\section*{Ionisation coefficients from paired photomultiplication in a uniform field}

\subsection*{Statement}

The depleted layer of a reverse-biased p-i-n diode occupies $0\le x\le W$, with the p region on its left and the n region on its right. The field points from n to p, so electrons drift to the right and holes to the left. The electron ionisation coefficient $\alpha$ is the mean number of electron--hole pairs that one electron creates per unit distance of drift along $x$; $\beta$ is the same quantity for a hole. The ionising carrier survives the event and drifts on.

Light absorbed in the p region supplies electrons to the layer at $x=0$. Light absorbed in the n region supplies holes at $x=W$. The current so injected is the primary current. The photocurrent is the current under light less the dark current at the same bias, and the multiplication is the photocurrent divided by the primary current. It is written $M_n$ for electron injection and $M_p$ for hole injection. The premises are the following.

\begin{description}
\item[P1. Local, uniform ionisation.] The coefficients $\alpha\ge0$ and $\beta\ge0$ are fixed by the field and the temperature, whatever the past of the carrier. They are constant across the layer and zero outside it.
\item[P2. One-way drift without loss.] Each carrier moves in its drift direction until it leaves the layer, and does not return. There is no recombination, trapping or absorption of light in the layer.
\item[P3. Linearity.] The carriers do not change the field or the coefficients. Both multiplications are taken at the same field and temperature.
\item[P4. Pure injection.] In each measurement one kind of carrier enters, through its own face, and the primary current is known.
\item[P5. No breakdown.] Both multiplications are finite.
\end{description}

Under P1--P5, and for $M_n\ne M_p$,
\begin{equation}\label{eq:result}
\alpha=\frac{1}{W}\,\frac{M_n-1}{M_n-M_p}\,\ln\frac{M_n}{M_p},
\qquad
\beta=\frac{1}{W}\,\frac{M_p-1}{M_n-M_p}\,\ln\frac{M_n}{M_p}.
\end{equation}
For $M_n=M_p=M$ the coefficients are given by the limit of these expressions,
\begin{equation}\label{eq:equal}
\alpha=\beta=\frac{M-1}{MW}.
\end{equation}
The coefficients obey a difference relation,
\begin{equation}\label{eq:diff}
(\alpha-\beta)\,W=\ln\frac{M_n}{M_p},
\end{equation}
and a ratio relation,
\begin{equation}\label{eq:ratio}
\beta\,(M_n-1)=\alpha\,(M_p-1).
\end{equation}
By \eqref{eq:diff} the carrier with the larger multiplication has the larger coefficient. By \eqref{eq:ratio} the ratio of the coefficients follows from the two multiplications without knowledge of $W$.

\subsection*{First derivation: continuity of the steady currents}

\paragraph{Equations.}
Let $J_n(x)$ and $J_p(x)$ be the magnitudes of the electron and hole photocurrent densities, and $q$ the elementary charge. The two carriers have opposite charges and move in opposite directions, so their currents add. The particle fluxes are $J_n/q$ and $J_p/q$, and by P1 pairs are created at the rate $g/q$ per unit volume, where
\begin{equation}\label{eq:g}
g(x)=\alpha J_n(x)+\beta J_p(x).
\end{equation}
In a steady state without loss, each created electron adds to the flux moving right and each created hole to the flux moving left:
\begin{equation}\label{eq:cont}
\frac{dJ_n}{dx}=g,\qquad \frac{dJ_p}{dx}=-g.
\end{equation}
The sum $J=J_n+J_p$ is therefore independent of $x$. It is the photocurrent density in the external circuit.

Put $\delta=\alpha-\beta$. Differentiating \eqref{eq:g} with constant coefficients and inserting \eqref{eq:cont} gives a closed equation for the generation,
\begin{equation}\label{eq:gprofile}
\frac{dg}{dx}=\delta\,g,
\qquad\text{so that}\qquad
g(x)=g(0)\,e^{\delta x}=g(W)\,e^{\delta(x-W)}.
\end{equation}
The shape of the generation profile is thus the same for both kinds of injection, and the boundary conditions set its amplitude. Take $\delta\ne0$ first.

\paragraph{Electron injection.}
With primary current density $J_0$, P4 gives $J_n(0)=J_0$ and $J_p(W)=0$. At $x=W$ the electrons carry the whole current, so $J_n(W)=J=M_nJ_0$ and $g(W)=\alpha M_nJ_0$. Integrating the first of equations \eqref{eq:cont} across the layer gives
\begin{equation}
(M_n-1)J_0=\int_0^W g\,dx=\alpha M_nJ_0\int_0^W e^{\delta(x-W)}\,dx .
\end{equation}
Division by $M_nJ_0$, which is finite by P5, leaves
\begin{equation}\label{eq:Mn}
1-\frac{1}{M_n}=\frac{\alpha}{\delta}\left(1-e^{-\delta W}\right).
\end{equation}

\paragraph{Hole injection.}
Now $J_p(W)=J_0$ and $J_n(0)=0$. At $x=0$ the holes carry the whole current, so $J_p(0)=M_pJ_0$ and $g(0)=\beta M_pJ_0$. Integrating the second of equations \eqref{eq:cont} gives
\begin{equation}
(M_p-1)J_0=\int_0^W g\,dx=\beta M_pJ_0\int_0^W e^{\delta x}\,dx ,
\end{equation}
and hence
\begin{equation}\label{eq:Mp}
1-\frac{1}{M_p}=\frac{\beta}{\delta}\left(e^{\delta W}-1\right).
\end{equation}

\paragraph{Inversion.}
With $\delta=\alpha-\beta$, equations \eqref{eq:Mn} and \eqref{eq:Mp} become $1/M_n=(\alpha e^{-\delta W}-\beta)/\delta$ and $1/M_p=(\alpha-\beta e^{\delta W})/\delta$, that is,
\begin{equation}\label{eq:forward}
M_n=\frac{\delta\,e^{\delta W}}{\alpha-\beta e^{\delta W}},
\qquad
M_p=\frac{\delta}{\alpha-\beta e^{\delta W}}.
\end{equation}
By P3 the same $\alpha$ and $\beta$ stand in both expressions. The denominators cancel in the quotient, so $M_n/M_p=e^{\delta W}$, which is \eqref{eq:diff}. The exponentials in \eqref{eq:Mn} and \eqref{eq:Mp} can now be replaced by measured quantities:
\begin{equation}
\frac{M_n-1}{M_n}=\frac{\alpha}{\delta}\,\frac{M_n-M_p}{M_n},
\qquad
\frac{M_p-1}{M_p}=\frac{\beta}{\delta}\,\frac{M_n-M_p}{M_p}.
\end{equation}
Therefore
\begin{equation}\label{eq:solved}
\alpha=\delta\,\frac{M_n-1}{M_n-M_p},
\qquad
\beta=\delta\,\frac{M_p-1}{M_n-M_p}.
\end{equation}
These expressions satisfy \eqref{eq:ratio}, and with $\delta=W^{-1}\ln(M_n/M_p)$ they are \eqref{eq:result}.

For $\delta=0$ the generation is constant and both integrals over the exponential equal $W$. Then $1-1/M_n=1-1/M_p=\alpha W$, which is \eqref{eq:equal}. Since $\delta\ne0$ gives $M_n\ne M_p$, equal multiplications belong to this case and to no other.

\paragraph{Converse.}
Let any two unequal numbers $M_n\ge1$ and $M_p\ge1$ be given. The logarithm in \eqref{eq:result} has the sign of $M_n-M_p$, so the coefficients computed from it are non-negative. Their difference satisfies $e^{\delta W}=M_n/M_p$, and
\begin{equation}
\alpha-\beta e^{\delta W}
=\frac{\delta}{M_n-M_p}\left[M_n-1-(M_p-1)\frac{M_n}{M_p}\right]
=\frac{\delta}{M_p}.
\end{equation}
Equations \eqref{eq:forward} then return the given numbers; for equal numbers \eqref{eq:equal} does the same. At fixed $W$, pairs of multiplications and pairs of coefficients below breakdown thus correspond one to one. It follows that a single pair of readings, each at least 1, cannot test P1: some uniform layer reproduces it.

\subsection*{Second derivation: counting cascades in stacked layers}

\paragraph{Probability law.}
Here P1 and P3 are taken as statements about single carriers. In a step $dx$ an electron ionises with probability $\alpha\,dx$ and a hole with probability $\beta\,dx$, independently of its past and of every other carrier. An electron that drifts a distance $\ell$ then makes $\alpha\ell$ ionisations on average, and a hole $\beta\ell$.

A cascade consists of one injected carrier and all its descendants. Every ionisation adds one electron and one hole, and by P2 all of them leave the layer. A cascade with $K$ ionisations that starts from an electron therefore sends $K+1$ electrons through the right face and $K$ holes through the left face. No hole crosses the right face, so the charge passed round the circuit is $q(K+1)$, and $M_n$ is the mean of $K+1$. With the same argument for a hole, the mean yields of any layer are:
\begin{itemize}
\item for one electron entering on the left, $M_n$ electrons leaving on the right and $M_n-1$ holes leaving on the left;
\item for one hole entering on the right, $M_p$ holes leaving on the left and $M_p-1$ electrons leaving on the right.
\end{itemize}

\paragraph{The stacking rule.}
Join a layer A on the left to a layer B on the right. Let their multiplications, each taken by itself, be $a_n,a_p$ and $b_n,b_p$. Since carriers have no memory, one that crosses the interface acts on the layer it enters as a freshly injected carrier. Its yield is independent of how many others cross, so the mean yield of a group is the mean size of the group times the mean yield of one member.

Inject an electron into A from the left, and sort the electrons that cross the interface by the number of round trips between A and B in their ancestry. Those with no round trip number $a_n$ on average. Each electron that enters B sends $b_n-1$ holes back into A, and each such hole sends $a_p-1$ electrons into B. One round trip therefore multiplies the mean number by
\begin{equation}\label{eq:r}
r=(a_p-1)(b_n-1),
\end{equation}
and the electrons with $k$ round trips number $a_nr^k$. Each electron that enters B delivers, through the ionisations within B, $b_n$ electrons to the right face of the stack.

A hole injected into B from the right first sends $b_p$ holes across the interface. Each returns $a_p-1$ electrons to B, and each of these returns $b_n-1$ holes to A, so the round-trip factor is the same $r$. Each hole that enters A delivers $a_p$ holes to the left face. Summing the two geometric series gives the multiplications of the stack,
\begin{equation}\label{eq:stack}
M_n=a_nb_n\sum_{k=0}^{\infty}r^k=\frac{a_nb_n}{1-r},
\qquad
M_p=a_pb_p\sum_{k=0}^{\infty}r^k=\frac{a_pb_p}{1-r}.
\end{equation}
All terms are non-negative and every multiplication is at least 1, so a part of a layer cannot multiply more than the whole. By P5, each part of the diode layer then has finite multiplications, and $r<1$ wherever the layer is cut.

\paragraph{A thin slice.}
Write $M_n(w)$ and $M_p(w)$ for the multiplications of a uniform layer of width $w$ with the given coefficients. Let $\gamma$ be the larger of $\alpha$ and $\beta$, and take a slice of width $h$ with $\gamma h<1$. An injected electron itself creates $\alpha h$ pairs on average. In a pair born at a distance $y$ from the left face, the electron has $h-y$ to travel and the hole has $y$. Together they create $\alpha(h-y)+\beta y\le\gamma h$ pairs of the next generation. The mean size of each generation is thus at most $\gamma h$ times that of the one before. Summing over generations, and repeating the argument for an injected hole, gives
\begin{equation}\label{eq:bounds}
\alpha h\le M_n(h)-1\le\frac{\alpha h}{1-\gamma h},
\qquad
\beta h\le M_p(h)-1\le\frac{\beta h}{1-\gamma h}.
\end{equation}
Hence $M_n(h)=1+\alpha h+O(h^2)$ and $M_p(h)=1+\beta h+O(h^2)$.

\paragraph{Growing the layer.}
A uniform layer of width $w+h$ can be built from one of width $w$ by adding the slice on either side. With the slice on the right, A is the layer and B the slice, and $r=\alpha h\,[M_p(w)-1]+O(h^2)$. The first of equations \eqref{eq:stack} gives
\begin{equation}
\begin{split}
M_n(w+h)&=M_n(w)\left\{1+\alpha h+\alpha h\,[M_p(w)-1]\right\}+O(h^2)\\
&=M_n(w)+\alpha h\,M_n(w)M_p(w)+O(h^2).
\end{split}
\end{equation}
With the slice on the left, A is the slice and B the layer, and $r=\beta h\,[M_n(w)-1]+O(h^2)$. The second of equations \eqref{eq:stack} gives
\begin{equation}
\begin{split}
M_p(w+h)&=M_p(w)\left\{1+\beta h+\beta h\,[M_n(w)-1]\right\}+O(h^2)\\
&=M_p(w)+\beta h\,M_n(w)M_p(w)+O(h^2).
\end{split}
\end{equation}
For $w\le W$ the multiplications are bounded by their values at $W$, so the remainders are uniform in $w$. Both functions are then continuous and differentiable, and $h\to0$ yields
\begin{equation}\label{eq:growth}
\frac{dM_n}{dw}=\alpha M_nM_p,
\qquad
\frac{dM_p}{dw}=\beta M_nM_p,
\qquad
M_n(0)=M_p(0)=1.
\end{equation}

\paragraph{Two first integrals.}
By \eqref{eq:growth} the derivative of $\alpha M_p-\beta M_n$ vanishes, so this combination keeps its value at $w=0$:
\begin{equation}\label{eq:invariant}
\alpha M_p-\beta M_n=\alpha-\beta .
\end{equation}
At $w=W$ this is the ratio relation \eqref{eq:ratio}. Next,
\begin{equation}
\frac{d}{dw}\ln\frac{M_n}{M_p}=\alpha M_p-\beta M_n=\alpha-\beta .
\end{equation}
The logarithm is zero at $w=0$, so integration to $w=W$ gives the difference relation \eqref{eq:diff}.

The two relations are linear in the coefficients. With $\Lambda=\ln(M_n/M_p)$, the difference relation gives $\beta=\alpha-\Lambda/W$, and the ratio relation becomes
\begin{equation}
\left(\alpha-\frac{\Lambda}{W}\right)(M_n-1)=\alpha\,(M_p-1),
\quad\text{or}\quad
\alpha\,(M_n-M_p)=\frac{\Lambda}{W}\,(M_n-1).
\end{equation}
For $M_n\ne M_p$ this is the first of equations \eqref{eq:result}, and subtracting $\Lambda/W$ from $\alpha$ gives the second. For $M_n=M_p$ at $w=W$ the difference relation gives $\alpha=\beta$, so the two multiplications are equal at every width. Then \eqref{eq:growth} reduces to $dM/dw=\alpha M^2$, whose integral $1-1/M=\alpha W$ is \eqref{eq:equal}.

\subsection*{A GaN p-i-n diode}

Take a model GaN diode with an assumed layer width of 500 nm and an assumed potential drop of 140 V across the layer, so that the field is $F=$ 2.80 × 10⁶ V/cm. Let the readings be $M_p=$ 10 and $M_n=$ 2. These are data of the example, and the coefficients found from them belong to the model diode. Equations \eqref{eq:result} give $\alpha W=$ 0.201 and $\beta W=$ 1.81, that is,
\begin{center}
$\alpha=$ 4020 cm$^{-1}$, \qquad $\beta=$ 3.62 × 10⁴ cm$^{-1}$.
\end{center}
The ratio $\beta/\alpha$ is 9.0, whereas $M_p/M_n$ is 5.0. By \eqref{eq:gprofile} and \eqref{eq:diff}, the latter is the factor by which the generation rate at the p side exceeds that at the n side, under either injection.

For half of this layer, \eqref{eq:forward} gives an electron multiplication of 1.183 and a hole multiplication of 2.645. Two such halves have the round-trip factor $r=$ 0.3006, and the stacking rule \eqref{eq:stack} returns $M_n=$ 2 and $M_p=$ 10 for the whole.

For positive, unequal coefficients held fixed, the multiplications \eqref{eq:forward} diverge at the width $W_b$ for which $\alpha=\beta e^{\delta W_b}$. With \eqref{eq:diff} and \eqref{eq:ratio},
\begin{equation}\label{eq:Wb}
W_b=\frac{\ln(\alpha/\beta)}{\alpha-\beta}
=W\,\frac{\ln[(M_n-1)/(M_p-1)]}{\ln(M_n/M_p)} .
\end{equation}
At the field of the example, the model layer would break down at a width of 683 nm.

Both multiplications rise from 1 and steepen together as the width approaches $W_b$, just beyond the right edge of the plot, while their separation on the logarithmic axis, $\ln(M_p/M_n)=(\beta-\alpha)w$, grows only in proportion to the width. The curves are \eqref{eq:forward} for a layer of width $w$, with $\alpha=$ 4020 cm$^{-1}$ and $\beta=$ 3.62 × 10⁴ cm$^{-1}$ held fixed. The vertical lines mark the half layer and the model diode, where the curves pass through the readings $M_n=$ 2 and $M_p=$ 10.

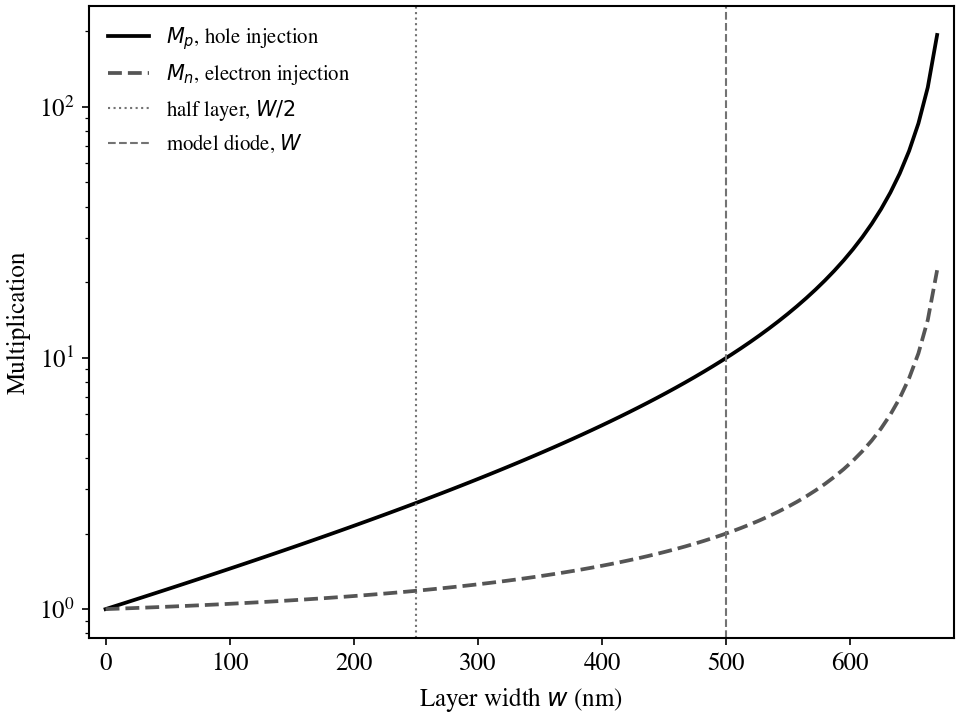

\subsection*{What each route assumes}

\paragraph{The continuity route.}
Its variables are the mean currents inside one layer. It assumes a steady state and the local generation law \eqref{eq:g}, and it makes no assumption about fluctuations or about correlations between carriers. P2 enters through \eqref{eq:cont}, which has no loss term and no optical source, and through the identification of each current with a one-way flux. P4 supplies the boundary conditions. Uniformity is used in \eqref{eq:gprofile}, where the coefficients are taken outside the derivative. P5 enters as the existence of a steady solution with finite currents.

\paragraph{The counting route.}
Its variables are the mean yields of whole layers, and it uses neither an internal current profile nor a continuity equation. It assumes a probability law for single carriers, without memory and without mutual influence. That law allows a carrier at an interface to be treated as freshly injected, and allows the means to be multiplied. Averaged over a flux of carriers it gives \eqref{eq:g}, so it contains the generation law of the first route. P2 and P4 enter through the count of carriers leaving each face, and P5 as the convergence of the series in \eqref{eq:stack}. The stacking rule does not use uniformity. That premise enters with the equivalence of a slice added on the left and a slice added on the right.

\paragraph{Uniformity, in both routes.}
By Gauss's law, a net space-charge density $qN$ changes the field across the layer by
\begin{equation}
\Delta F=\frac{qNW}{\varepsilon_r\varepsilon_0},
\end{equation}
where $\varepsilon_0$ is the vacuum permittivity and $\varepsilon_r$ the static dielectric constant. For GaN with the field along the $c$ axis, $\varepsilon_r=$ 10.4 (compiled value, Ioffe Institute). An assumed $N=$ 10¹⁵ cm$^{-3}$ gives a change of 0.31 per cent of the field in the model diode.

Let the coefficients remain local but depend on $x$. By \eqref{eq:stack} the quotient $M_n/M_p$ of a stack is the product of the quotients of its parts. Cutting the layer into thin slices and using \eqref{eq:bounds} gives
\begin{equation}
\ln\frac{M_n}{M_p}=\int_0^W\left[\alpha(x)-\beta(x)\right]dx ,
\end{equation}
so the difference relation holds for the layer averages. If $\beta(x)=\kappa\,\alpha(x)$ with constant $\kappa$ and $\alpha>0$, the coordinate $s=\int_0^x\alpha\,dx'$ turns \eqref{eq:cont} into the equations of a uniform layer with coefficients $1$ and $\kappa$ and width $\int_0^W\alpha\,dx$. Equations \eqref{eq:result} then return the layer average of each coefficient.

For general profiles they do not. Take one half-layer with $\beta=0$ and electron multiplication $u>1$, and another with $\alpha=0$ and hole multiplication $v>1$, such that $(u-1)(v-1)<1$. With the first on the left, $r=0$ and the readings are $M_n=u$ and $M_p=v$. With the order reversed, $r=(u-1)(v-1)$ and both readings are larger by the factor $1/(1-r)$. The averages are the same for the two orders, but \eqref{eq:result}, being one to one, assigns them different coefficients.

\paragraph{Purity of injection, in both routes.}
Suppose that in the electron measurement a fraction $f$ of the primary current consists of holes entering at $x=W$. By P3 the two cascades add, and the reading is
\begin{equation}
M_{\mathrm{mix}}=(1-f)M_n+fM_p .
\end{equation}
For an assumed $f=$ 0.05 the model diode gives $M_{\mathrm{mix}}=$ 2.40. Used in place of $M_n$ in \eqref{eq:result}, this reading makes $\alpha$ too large by 31 per cent and $\beta$ too small by 6.7 per cent.

\paragraph{The primary current, in both routes.}
A relative error in a primary current produces, to first order, an equal and opposite relative error in the corresponding multiplication. For unequal multiplications above 1, logarithmic differentiation of \eqref{eq:result} at fixed $W$ gives
\begin{equation}
\begin{split}
d\ln\alpha&=\left(\frac{M_n}{M_n-1}-\theta\right)d\ln M_n-(1-\theta)\,d\ln M_p ,\\
d\ln\beta&=-\theta\,d\ln M_n+\left(\frac{M_p}{M_p-1}-1+\theta\right)d\ln M_p ,
\end{split}
\end{equation}
where
\begin{equation}
\theta=\frac{M_n}{M_n-M_p}-\frac{1}{\ln(M_n/M_p)} .
\end{equation}
In the model diode, to first order, a rise of one per cent in $M_n$ raises $\alpha$ by 1.63 per cent and lowers $\beta$ by 0.371 per cent. The same rise in $M_p$ lowers $\alpha$ by 0.629 per cent and raises $\beta$ by 0.482 per cent. The largest of these four responses is that of $\alpha$ to the electron measurement.